\textbf{Lecturer.} Germane, GeH$_4$, flows through a stirred reactor in which germanium is deposited. It can stick to the hot surface as it is, or lose H$_2$ in the gas and become germylene, GeH$_2$, which then deposits too. How is the growth divided between the two? These readings were made for the exercise and rounded as data are:

\begin{center}
\begin{tabular}{lcc}
 & Run 1 & Run 2 \\ \hline
Volumetric flow $Q$ (cm$^3$/s) & 200 & 800 \\
Exhaust ratio $r=C_I/C_A$ & 0.172 & 0.081 \\
Unused germane $x=C_A/C_0$ & 0.580 & 0.849
\end{tabular}
\end{center}

Here $A$ is GeH$_4$, $I$ is GeH$_2$, $C$ is a molar concentration and $C_0$ is that of GeH$_4$ in the feed. The flow $Q$ is counted at reactor temperature and pressure. The gas volume is $V=$ 250~cm$^3$ and the depositing area is $S=$ 50~cm$^2$. Each $r$ has a relative standard error $\sigma_r$ of 2\%, each $x$ an absolute standard error $\sigma_x$ of 0.005. Rounding is included, the four errors are independent, and $Q$, $V$ and $S$ are taken as free of error.

\textbf{Student.} A germanium atom in the film carries no label. How can the exhaust tell me which molecule brought it?

\textbf{Lecturer.} Through the mass balance. Let us state the premises. The gas is uniform, so the exhaust has the reactor's composition, and the readings are already corrected for the detector's response. The reactants are dilute in a carrier gas, so we take the same $Q$ in and out. The feed holds no GeH$_2$, and GeH$_2$ is lost to deposition and exhaust alone. All steps are first order: the surface fluxes are $k_AC_A$ and $k_IC_I$, and the gas-phase conversion rate per volume is $k_gC_A$. Each molecule that deposits leaves one Ge atom. The three coefficients are the same in both runs.

\textbf{Student.} Then I have three unknowns, $k_A$, $k_g$ and $k_I$.

\textbf{Lecturer.} Yes. Give each the dimension of a flow:
\begin{equation}
\alpha=k_AS,\qquad \gamma=k_gV,\qquad \beta=k_IS .
\end{equation}
In the steady state the balances for GeH$_4$ and GeH$_2$ are
\begin{equation}
QC_0=(Q+\alpha+\gamma)\,C_A,\qquad \gamma C_A=(Q+\beta)\,C_I .
\end{equation}
They give the two measured quantities,
\begin{equation}
x=\frac{Q}{Q+\alpha+\gamma},\qquad r=\frac{\gamma}{Q+\beta},
\end{equation}
and the ratio of growth from GeH$_2$ to growth from GeH$_4$,
\begin{equation}
G=\frac{\beta C_I}{\alpha C_A}=\frac{\beta r}{\alpha}
=\frac{k_gV\,k_I}{k_A\,(Q+k_IS)} .
\end{equation}

\textbf{Student.} Run 1 gives me $x$ and $r$. If I also weigh the film, I have three numbers for three unknowns. Why pay for a second run?

\textbf{Lecturer.} Add the two balances and see what the film tells you. The conversion term cancels, and the fraction of the fed germanium that ends in the film is
\begin{equation}
F=\frac{\alpha C_A+\beta C_I}{QC_0}=1-x(1+r).
\end{equation}
For run 1 this is 0.320. The weight is fixed by $x$ and $r$, so it checks the balance but adds no third equation.

\textbf{Student.} Surely two equations at least narrow the ratio down?

\textbf{Lecturer.} Let us test that. From $x$ we get the total loss coefficient of germane,
\begin{equation}
\Lambda=\alpha+\gamma=Q\left(\frac1x-1\right),
\end{equation}
which is 145~cm$^3$/s in run 1. From $r$ we get $\beta r=\gamma-Qr$. Hence
\begin{equation}
G=\frac{\gamma-Qr}{\Lambda-\gamma}.
\end{equation}
Positive $\alpha$ and $\beta$ require $Qr<\gamma<\Lambda$, that is, $\gamma$ between 34.4 and 145~cm$^3$/s. As $\gamma$ crosses this interval, the numerator grows from zero and the denominator falls to zero. So $G$ takes every positive value, and run 1 alone does not narrow it at all.

\textbf{Student.} All right. What does the second flow change?

\textbf{Lecturer.} It changes the time that GeH$_2$ has to reach the surface, while $\gamma$ and $\beta$ stay put. So
\begin{equation}
r_1(Q_1+\beta)=\gamma=r_2(Q_2+\beta).
\end{equation}
With $\Delta=r_1-r_2$ the solution is
\begin{equation}
\beta=\frac{Q_2r_2-Q_1r_1}{\Delta},\qquad
\gamma=\frac{r_1r_2\,(Q_2-Q_1)}{\Delta},\qquad
\alpha=\Lambda_1-\gamma .
\end{equation}
The readings give $\beta=$ 334, $\gamma=$ 91.9 and $\alpha=$ 53.0~cm$^3$/s. Division by $S$ or $V$ turns them into
\begin{equation}
k_A=1.06\ \mathrm{cm/s},\qquad
k_g=0.367\ \mathrm{s^{-1}},\qquad
k_I=6.68\ \mathrm{cm/s}.
\end{equation}

Equating the two expressions for $\gamma$ is the step that singles out one pair of values. The plot shows $r_1(Q_1+\beta)$ and $r_2(Q_2+\beta)$ against a trial value of $\beta$, with the flows and the measured ratios held fixed. Run 1 alone allows every point of its line between $\beta=0$ and the level $\Lambda_1$, but the line of run 2 crosses it only once, at $\beta=$ 334~cm$^3$/s and $\gamma=$ 91.9~cm$^3$/s.

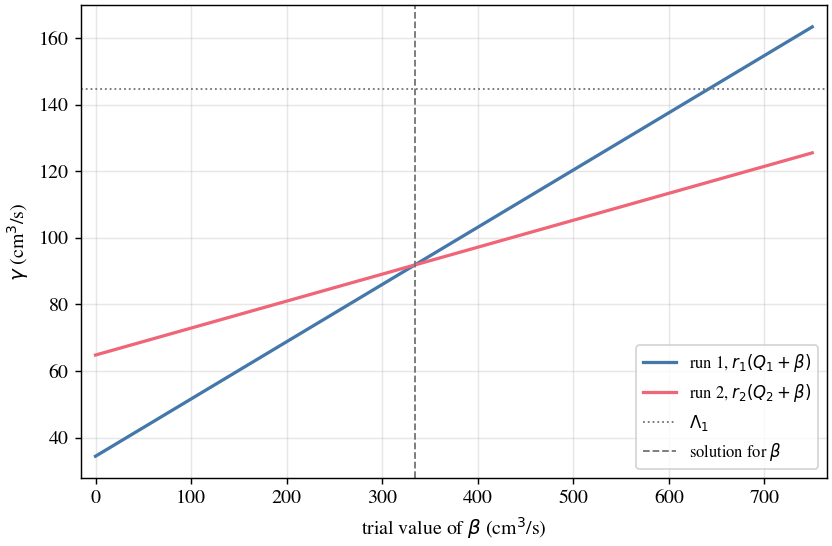

\textbf{Student.} You never touched $x_2$. Isn't that picking the data you like?

\textbf{Lecturer.} I kept it as a check. It gives $\Lambda_2=$ 142~cm$^3$/s, which differs from $\Lambda_1$ by 2.5~cm$^3$/s. Since $d\Lambda=-Q\,dx/x^2$, the standard error of that difference is
\begin{equation}
\sigma_x\sqrt{\frac{Q_1^2}{x_1^4}+\frac{Q_2^2}{x_2^4}}
=6.3\ \mathrm{cm^3/s}.
\end{equation}
The difference is smaller than its error, so the data are compatible with one value of $\alpha+\gamma$ in both runs. This tests the sum, not $\alpha$ and $\gamma$ separately.

\textbf{Student.} Now the ratio. If GeH$_2$ is consumed before it reaches the exhaust, I can drop $Q$ and write $G=k_gV/(k_AS)$. May I?

\textbf{Lecturer.} That is the limit $k_IS\gg Q$. Compare it with the full expression:
\begin{equation}
\frac{\gamma/\alpha}{G}=\frac{Q+\beta}{\beta}=1+\frac{Q}{k_IS}.
\end{equation}
In run 1 this factor is 1.60. The limit would give 1.73, whereas the full expression gives
\begin{equation}
G_1=\frac{\beta r_1}{\alpha}=1.08.
\end{equation}
At the larger flow of run 2 more GeH$_2$ is swept out per molecule formed, and the ratio falls to 0.511.

\textbf{Student.} The readings are good to a few per cent. So is $G_1$, I suppose?

\textbf{Lecturer.} Let us carry the errors through to first order. Write $\delta_i=dr_i/r_i$. Differentiating the solution gives
\begin{equation}
\frac{d\gamma}{\gamma}=\frac{r_1\delta_2-r_2\delta_1}{\Delta},\qquad
d\beta=\frac{\gamma}{\Delta}\,(\delta_2-\delta_1),\qquad
d\alpha=-\frac{Q_1}{x_1^2}\,dx_1-d\gamma .
\end{equation}
For independent errors the standard errors follow:
\begin{equation}
\frac{\sigma_\gamma}{\gamma}=\frac{\sqrt{r_1^2+r_2^2}}{\Delta}\,\sigma_r,\qquad
\sigma_\beta=\frac{\sqrt2\,\gamma}{\Delta}\,\sigma_r,\qquad
\sigma_\alpha^2=\frac{Q_1^2\sigma_x^2}{x_1^4}+\sigma_\gamma^2 .
\end{equation}
The relative errors are 4.2\% for $k_g$, 8.5\% for $k_I$ and 9.2\% for $k_A$.

\textbf{Student.} Then I add those three in quadrature to get the error of $G_1$.

\textbf{Lecturer.} No, because the three results share the same readings: $\delta_1$ and $\delta_2$ enter all of them. Go back to the data. From $G_1=\beta r_1/\alpha$,
\begin{equation}
\frac{dG_1}{G_1}=\frac{d\beta}{\beta}+\delta_1-\frac{d\alpha}{\alpha}
=c_1\delta_1+c_2\delta_2+\frac{Q_1}{\alpha x_1^2}\,dx_1,
\end{equation}
with
\begin{equation}
c_1=1-\frac{\gamma}{\beta\Delta}-\frac{\gamma r_2}{\alpha\Delta},\qquad
c_2=\frac{\gamma}{\beta\Delta}+\frac{\gamma r_1}{\alpha\Delta}.
\end{equation}
Here $c_1=$ −3.57 and $c_2=$ 6.30. Now the quadrature is allowed, since the readings are independent:
\begin{equation}
\left(\frac{\sigma_G}{G_1}\right)^2=(c_1^2+c_2^2)\,\sigma_r^2
+\left(\frac{Q_1\sigma_x}{\alpha x_1^2}\right)^2 .
\end{equation}
The relative error of $G_1$ is 16\%, and the reading $r_2$ makes the largest contribution.

\textbf{Student.} Could I choose two flows close together?

\textbf{Lecturer.} You would pay for it in noise. Insert $r=\gamma/(Q+\beta)$ into the error of $\gamma$:
\begin{equation}
\frac{\sigma_\gamma}{\gamma}=
\frac{\sqrt{(Q_1+\beta)^2+(Q_2+\beta)^2}}{Q_2-Q_1}\,\sigma_r .
\end{equation}
For our flows the factor in front of $\sigma_r$ is 2.09. With an assumed second flow of 250~cm$^3$/s and the same $\beta$, it would be 15.8.

\textbf{Student.} One more objection. Suppose the detector's GeH$_2$ calibration is wrong by the same factor in both runs. That must cancel, since we compare the runs with each other.

\textbf{Lecturer.} It cancels in $\beta$, because the numerator and the denominator of $\beta$ scale alike. It doesn't cancel in $\gamma$, which scales with the readings. If both readings are multiplied by $1+\varepsilon$,
\begin{equation}
G_1\;\to\;\frac{(1+\varepsilon)\,\beta r_1}{\Lambda_1-(1+\varepsilon)\,\gamma},
\end{equation}
as long as the denominator stays positive. To first order the relative change is $(\Lambda_1/\alpha)\,\varepsilon$. An assumed common error of 5\% raises $G_1$ by 15\%. This shift comes on top of the random error, and repeating the runs with the same calibration does not average it away.

\textbf{Student.} Leave the calibration aside, then. $G_1$ is above one, so GeH$_2$ makes most of the film in run 1?

\textbf{Lecturer.} Our estimate of its share is
\begin{equation}
\frac{G_1}{1+G_1}=52\,\% .
\end{equation}
But one standard error either way takes $G_1$ from 0.92 to 1.3, and that interval contains one. Within it, either molecule may supply the larger part.